# Overhauser field and readout errors from long-hold singlet fractions

Four long-hold singlet fractions determine the rms Overhauser field of an enriched MOS double dot and its two readout error rates, with one reading left over as a check. The readings below were made up for this exercise and rounded as data are.

| Total applied field | Fraction of shots reported as singlet | Symbol |
|---|---|---|
| zero | 0.341 | $f_0$ |
| 12 µT | 0.417 | $f_m$ |
| 2 mT | 0.488 | $f_s$ |
| 24 µT | 0.467 | $f_4$, kept for the check |

Each fraction comes from 40000 shots and is rounded to a step of 0.001. In each shot a singlet is prepared, the electrons are separated and held for 15 µs, and the pair is read out. The relative standard error of the middle field is 1 percent. The residual field in the "zero" setting is at most 0.1 µT.

**To find:** the rms Overhauser field $b$ per Cartesian component, the probability $e_T$ that a triplet is reported as a singlet, and the probability $e_S$ that a singlet is reported as a triplet.

## Model and conventions

The premises are:

- Exchange is zero during the hold. Separation and return are sudden, and the prepared state is a pure singlet.
- Each electron stays in one orbital and valley state. Both have the same isotropic $g$ factor, and the applied field is uniform.
- The Overhauser fields $\mathbf h_1$ and $\mathbf h_2$ are frozen during a shot. They are independent, and every component is Gaussian with mean zero and standard deviation $b$.
- Each shot draws new Overhauser fields, independent of those in other shots.
- All three triplets have the same readout error $e_T$.

With $\gamma=g\mu_B/\hbar>0$ and Pauli vectors $\boldsymbol\sigma_k$, the Hamiltonian is

$$H=\frac{\hbar\gamma}{2}\sum_{k=1,2}\mathbf B_k\cdot\boldsymbol\sigma_k,\qquad \mathbf B_k=B\hat{\mathbf z}+\mathbf h_k .$$

Write $B_k=|\mathbf B_k|$ and $\mathbf n_k=\mathbf B_k/B_k$. The reported singlet fraction is linked to the true singlet probability $P$ by

$$f=e_T+(1-e_S-e_T)P .$$

## Singlet probability for one pair of fields

Each electron evolves under

$$U_k=c_k-i s_k\,\mathbf n_k\cdot\boldsymbol\sigma_k,\qquad c_k=\cos\frac{\gamma B_kt}{2},\quad s_k=\sin\frac{\gamma B_kt}{2}.$$

The singlet is unchanged when the same $SU(2)$ rotation acts on both spins. Hence

$$U_1\otimes U_2|S\rangle=(U_1U_2^\dagger\otimes 1)(U_2\otimes U_2)|S\rangle=(U_1U_2^\dagger\otimes1)|S\rangle .$$

One spin of a singlet has the reduced density matrix $1/2$, so the return amplitude is half a trace:

$$\langle S|U_1\otimes U_2|S\rangle=\tfrac12\mathrm{Tr}(U_1U_2^\dagger)=c_1c_2+s_1s_2\,\mathbf n_1\cdot\mathbf n_2 .$$

The singlet probability for this pair of fields is the square of that real number.

## Average over the nuclei and the long-time limit

The two dots are independent, so the averaged square factorises term by term:

$$P(t)=\langle c_1^2\rangle\langle c_2^2\rangle+\sum_{ij}\langle s_1^2n_{1i}n_{1j}\rangle\langle s_2^2n_{2i}n_{2j}\rangle+2\sum_i\langle c_1s_1n_{1i}\rangle\langle c_2s_2n_{2i}\rangle .$$

Use $c_k^2=(1+\cos\gamma B_kt)/2$, $s_k^2=(1-\cos\gamma B_kt)/2$ and $c_ks_k=(\sin\gamma B_kt)/2$. The magnitude $B_k$ has a continuous probability density, and the components of $\mathbf n_k$ are bounded. By the Riemann–Lebesgue lemma every average that contains $\cos\gamma B_kt$ or $\sin\gamma B_kt$ therefore tends to zero at long times. What remains is

$$P_\infty=\frac14\Big(1+\sum_{ij}Q_{1,ij}Q_{2,ij}\Big),\qquad Q_{k,ij}=\langle n_{ki}n_{kj}\rangle .$$

The distribution is symmetric about $\hat{\mathbf z}$, so one number fixes each tensor. Define the alignment

$$s=\frac{3\langle n_z^2\rangle-1}{2},\qquad Q=\frac13\,\mathrm{diag}(1-s,\;1-s,\;1+2s).$$

For alignments $s_{(1)}$ and $s_{(2)}$ of the two dots, the contraction is $(1+2s_{(1)}s_{(2)})/3$. This gives

$$P_\infty=\frac13+\frac{s_{(1)}s_{(2)}}{6}.$$

At zero applied field the directions are isotropic, $s=0$, and $P_\infty=1/3$. When the applied field far exceeds the Overhauser fields, both directions approach $\hat{\mathbf z}$, $s\to1$, and $P_\infty\to1/2$. These two limits calibrate the readout.

## Alignment at an intermediate field

For equal dots set $\beta=B/b$ and use the reduced field $\mathbf R=\mathbf B_k/b$. It has mean $\beta\hat{\mathbf z}$ and unit variance in each component. The transverse weight is

$$1-\langle n_z^2\rangle=\left\langle\frac{R_x^2+R_y^2}{R^2}\right\rangle,\qquad \frac1{R^2}=\frac12\int_0^\infty e^{-\lambda R^2/2}\,d\lambda .$$

The three Gaussian integrals at fixed $\lambda$ factorise and give

$$1-\langle n_z^2\rangle=\int_0^\infty(1+\lambda)^{-5/2}\exp\!\left[-\frac{\beta^2\lambda}{2(1+\lambda)}\right]d\lambda .$$

Substitute $v=(1+\lambda)^{-1/2}$. Since $s=1-\tfrac32(1-\langle n_z^2\rangle)$,

$$s(\beta)=1-3\int_0^1v^2e^{-\beta^2(1-v^2)/2}\,dv=1-{}_1F_1\!\left(1;\tfrac52;-\tfrac{\beta^2}{2}\right).$$

The last form is Euler's integral for the confluent hypergeometric function, with $w=1-v^2$ as its variable.

The integrand falls as $\beta$ grows, so $s$ rises monotonically from 0 to 1. A measured alignment therefore has one solution $\beta$.

Differentiating the integral and integrating once by parts gives a derivative without a new integral:

$$\beta\frac{ds}{d\beta}=\beta^2(1-s)-3s .$$

Two bounds follow from the same integral. The inequality $1-e^{-a}\le a$ for $a\ge0$ gives $s\le\beta^2/5$. The inequality $v^2\le v$ on the integration range gives $1-s<3/\beta^2$.

## Inversion

**Readout errors.** Insert $P=1/3$ and $P=1/2$ into the readout relation:

$$f_0=e_T+\frac{1-e_S-e_T}{3},\qquad f_s=e_T+\frac{1-e_S-e_T}{2}.$$

The solution is

$$e_T=3f_0-2f_s,\qquad e_S=1+3f_0-4f_s .$$

The readings give $e_T=$ 0.047 and $e_S=$ 0.071.

**Overhauser field.** The middle reading enters through a normalised fraction, in which both readout errors cancel:

$$y=\frac{f_m-f_0}{f_s-f_0}=6\left(P_\infty-\frac13\right)=s(\beta)^2 .$$

1. The readings give $y=$ 0.517.
2. The positive root gives $s=$ 0.719.
3. Solving $s(\beta)^2=y$ numerically gives $\beta=$ 3.06.
4. The rms field is $b=B/\beta=$ 3.93 µT per component in each dot.

No value of $g$ has entered step 4, because the applied and Overhauser fields act through the same $g$ factor.

## How errors in the data carry through

**Variance of a reading.** Independent shots give a binomial variance. Treat the rounding error as uniform over one step $q$ and independent of the counts. Then

$$V_i=\frac{f_i(1-f_i)}{N}+\frac{q^2}{12}.$$

The standard error of $f_m$ is 0.0025.

**From fractions to $y$.** Let $\Delta=f_s-f_0$. The differential of $y$ is

$$dy=\frac{df_m-(1-y)\,df_0-y\,df_s}{\Delta}.$$

The three readings are independent, so

$$\delta y^2=\frac{V_m+(1-y)^2V_0+y^2V_s}{\Delta^2}.$$

This gives $\delta y=$ 0.021. The division by $\Delta=$ 0.147 raises the error of $y$ above that of each single fraction.

**From $y$ to $b$.** Define the logarithmic sensitivity

$$K=\frac{dy}{d\ln\beta}=2s\left[\beta^2(1-s)-3s\right].$$

Because $b=B/\beta$,

$$\frac{db}{b}=\frac{dB}{B}-\frac{dy}{K},\qquad \left(\frac{\delta b}{b}\right)^2=\left(\frac{\delta B}{B}\right)^2+\left(\frac{\delta y}{K}\right)^2 .$$

Here $K=$ 0.671. The fractions contribute 3.1 percent and the field calibration 1 percent, which combine to 3.2 percent.

**Joint errors.** Order the data as $(f_0,f_m,f_s)$ and the results as $(e_T,e_S,\ln b)$. At fixed $B$ the Jacobian is

$$J=\begin{pmatrix}3&0&-2\\3&0&-4\\(1-y)/(K\Delta)&-1/(K\Delta)&y/(K\Delta)\end{pmatrix}.$$

The covariance matrix is $J\,\mathrm{diag}(V_0,V_m,V_s)\,J^T$, and the calibration adds $(\delta B/B)^2$ to the variance of $\ln b$. Its upper left block reads

$$\delta e_T^2=9V_0+4V_s,\quad \delta e_S^2=9V_0+16V_s,\quad \mathrm{cov}(e_T,e_S)=9V_0+8V_s .$$

| Parameter | Estimate | Standard error |
|---|---|---|
| $b$ | 3.93 µT | 0.13 µT |
| $e_T$ | 0.047 | 0.009 |
| $e_S$ | 0.071 | 0.012 |

The correlation coefficient of the two readout errors is 0.94. A calculation that uses both must carry the covariance as well as the two standard errors.

**Test of the linear step.** Solving again with $y+\delta y$ and $y-\delta y$ at fixed $B$ gives $b=$ 3.81 µT and $b=$ 4.05 µT. The linear formula gives 3.81 µT and 4.05 µT.

## Choosing the middle field

For equal variances $V$ in the three readings, the contribution of the fractions to the relative error is

$$\frac{\sqrt V}{\Delta}\,G(\beta),\qquad G=\frac{\sqrt{1+(1-y)^2+y^2}}{K},\qquad y=s(\beta)^2 .$$

The sensitivity vanishes at both ends. At small $\beta$, $s\simeq\beta^2/5$ gives $K\simeq4\beta^4/25$. At large $\beta$, the bound $1-s<3/\beta^2$ gives $K<18/\beta^2$. Between $\beta=1$ and $\beta=6$, the numerical minimum of $G$ is at $\beta=$ 2.8. For the inferred $b$ this is a field of 11 µT. At the field used, $G$ exceeds its minimum by 2.3 percent.

With unrounded fractions, the counting error falls as $N^{-1/2}$. It would equal the calibration error at 3.7 × 10⁵ shots per reading.

## Checks on the premises

**The unused reading.** At 24 µT the inferred parameters predict

$$f_4=f_0+(f_s-f_0)\,s(B_4/b)^2 ,$$

which is 0.4659. The reading is 0.467. The difference is smaller than the standard error of that reading alone.

The reported singlet fraction $f$ in the long-time limit is plotted against the applied field $B$, with $b=$ 3.93 µT, $e_T=$ 0.047 and $e_S=$ 0.071 held fixed. The curve passes through $f_0$ and $f_m$ by construction and rises towards the strong-field reading $f_s$. The unused reading $f_4$ lies close to the curve, although it played no part in fixing the parameters.

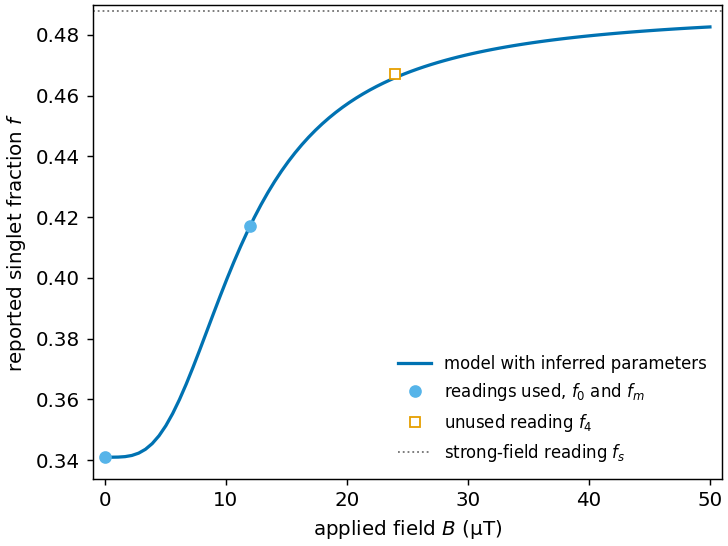

**The reference fields.** At the strong field, $1-s^2<2(1-s)<6/\beta^2$. At the residual field, $s^2\le\beta^4/25$. With the inferred $b$, each bound is below one hundredth of $\delta y$. Neither departure from an ideal reference can shift $y$ by more than its own bound.

**The hold time.** With an assumed $g=$ 2, define $\tau=\gamma bt$. The hold then has $\tau=$ 10.4. At zero field, the Maxwell distribution of $B_k$ gives

$$P(t)=C^2+\frac{(1-C)^2}{3},\qquad C=\langle c_k^2\rangle=\frac{1+(1-\tau^2)e^{-\tau^2/2}}{2}.$$

In the strong-field limit the amplitude becomes $\cos[\gamma(h_{1z}-h_{2z})t/2]$. The difference $h_{1z}-h_{2z}$ has variance $2b^2$, so

$$P(t)=\frac{1+e^{-(t/T)^2}}{2},\qquad T=\frac1{\gamma b}.$$

At the middle field, let $m=\langle s_k^2(3n_{kz}^2-1)/2\rangle$ and $w=\langle c_ks_kn_{kz}\rangle$. The factorised average becomes

$$P(t)=C^2+\frac{(1-C)^2}{3}+\frac{2m^2}{3}+2w^2,$$

where $C$, $m$ and $w$ are now evaluated by quadrature over the shifted Gaussian. At all three fields, the hold leaves $P$ within one hundredth of the standard error of $f_m$ from its long-time limit.

The inferred field also predicts the strong-field dephasing time, $T=$ 1.45 µs. Since $T\propto1/b$, its relative error equals that of $b$.

**Equal dots.** If the rms fields differ, the data determine $y=s_{(1)}s_{(2)}$. Write them as $b_g e^{\varepsilon}$ and $b_g e^{-\varepsilon}$, with geometric mean $b_g$. The terms linear in $\varepsilon$ cancel in $\ln s_{(1)}+\ln s_{(2)}$, so the equal-dot analysis returns $b_g$ to first order. For an assumed $\varepsilon=$ 0.2 and $b_g$ equal to the estimate above, it returns 1.034 times $b_g$. The three fractions therefore fix a common scale for the two dots, and the separate values require another measurement.